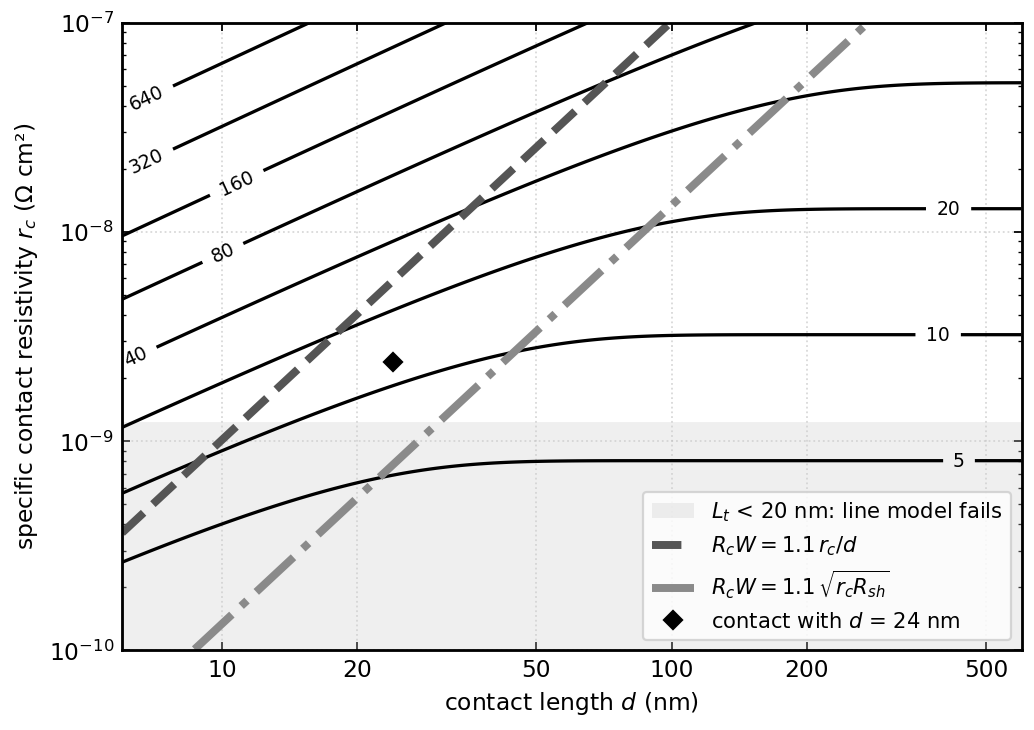

How much resistance does the semiconductor under a metal contact add to that of the interface itself? The map holds the answer, though neither axis shows it. It comes from a transmission-line model: current enters a thin layer at the front edge of the contact and leaks up into a metal without resistance. Each black line joins contacts of equal $R_cW$, the contact resistance times the contact width, in Ω µm. The layer's sheet resistance $R_{sh}$ is the same everywhere on the map, and it is the first thing to find.

**Reading 1: the sheet resistance**

Follow the line marked 20 to the right, where it runs flat. Out there extra length changes nothing, because the current has already left the layer near the front edge. In this limit $R_cW=\sqrt{r_cR_{sh}}$, with $r_c$ the specific contact resistivity.

The flat part lies at $r_c=(1.3\pm0.1)\times10^{-8}$ Ω cm², which is $1.3\pm0.1$ Ω µm². Therefore

$$R_{sh}=\frac{(R_cW)^2}{r_c}=\frac{(20\ \Omega\,\mu\text{m})^2}{1.3\ \Omega\,\mu\text{m}^2}\approx 310\ \Omega \text{ per square}.$$

The line's label is exact, so the whole uncertainty comes from the height: 8 %, or about 25 Ω.

The grey band offers an independent check. Its upper edge marks a transfer length $L_t=\sqrt{r_c/R_{sh}}$ of 20 nm; this is the distance over which the current under a long contact falls by a factor e. Read the height of that edge, convert it to Ω µm², and divide by $(0.020\ \mu\text{m})^2$. The result should fall within the same error bar.

**Reading 2: the diamond**

The diamond is a contact with $d=24$ nm, and its height gives $r_c=(2.4\pm0.1)\times10^{-9}$ Ω cm², or 0.24 Ω µm². If the current crossed the interface evenly and the layer cost nothing, the resistance would be

$$\frac{r_c}{d}=\frac{0.24}{0.024}=10.0\pm0.4\ \Omega\,\mu\text{m}.$$

Now add the layer. The full current flows in it only at the front edge; at the far end none is left. For a short contact the fall is nearly linear. Heating goes with the square of the current, and the average of $(1-x/d)^2$ along the contact, with $x$ measured from the front edge, is one third. The layer thus counts with a third of its end-to-end resistance:

$$\frac{R_{sh}d}{3}=\frac{310\times0.024}{3}\approx2.5\pm0.2\ \Omega\,\mu\text{m}.$$

Relative to the interface term, the layer adds

$$\frac{R_{sh}d^2}{3r_c}=0.25\pm0.03.$$

The error bar adds the 8 % from $R_{sh}$ and the 4 % from $r_c$, the worst case. The linear fall is itself an approximation, good while $d$ stays below $L_t$. Here $L_t=\sqrt{0.24/310}$ µm, about 28 nm, so the condition is met, though not by much.

**The same answer from a ruler**

The dashed line marks the contacts for which the layer adds exactly 10 %. Go left from the diamond, at constant height, until you meet it, and read the length there. The added fraction grows as $d^2$, so divide 24 nm by your reading, square the ratio and multiply by 10 %. You should land near a quarter again, this time without using $R_{sh}$ at all.

**What is large, and where**

The square in $d^2/r_c$ sets the scale of the whole map. At $d=10$ nm on the top edge, where $r_c=10^{-7}$ Ω cm², the layer adds

$$\frac{310\times0.010^2}{3\times10}\approx0.001,$$

a tenth of a percent. Everywhere to the left of the dashed line the interface rules: the layer can be ignored to within 10 %, and doubling the length nearly halves the resistance as long as the longer contact also stays left of that line.

To the right of the dash-dotted line it is the length that can be ignored. The resistance there is within 10 % of its long-contact value, and the layer matters as much as the interface: $r_c$ and $R_{sh}$ enter through the same square root. Halving the resistance by a better interface alone then takes a fourfold cut in $r_c$, as the spacing of the flat lines shows.

Between these regimes lies a narrow strip. Measure its width along any horizontal: the two thick lines are less than a factor of three apart in length, at every $r_c$ where both are drawn. They are parallel because only the ratio $d/L_t$ decides the regime.

The diamond sits inside this strip, so both effects count. Lengthening the contact could bring it from about 12.5 down to $\sqrt{0.24\times310}\approx8.6$ Ω µm, a gain of some 30 %, and most of that is collected by the time it reaches the dash-dotted line. Improving the interface moves it downwards instead, but halving $r_c$ already brings it to the grey band. There $L_t$ is close to the thickness of a real layer, current also spreads in depth, and an estimate that treats the layer as a thin sheet no longer holds.

The calculation behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
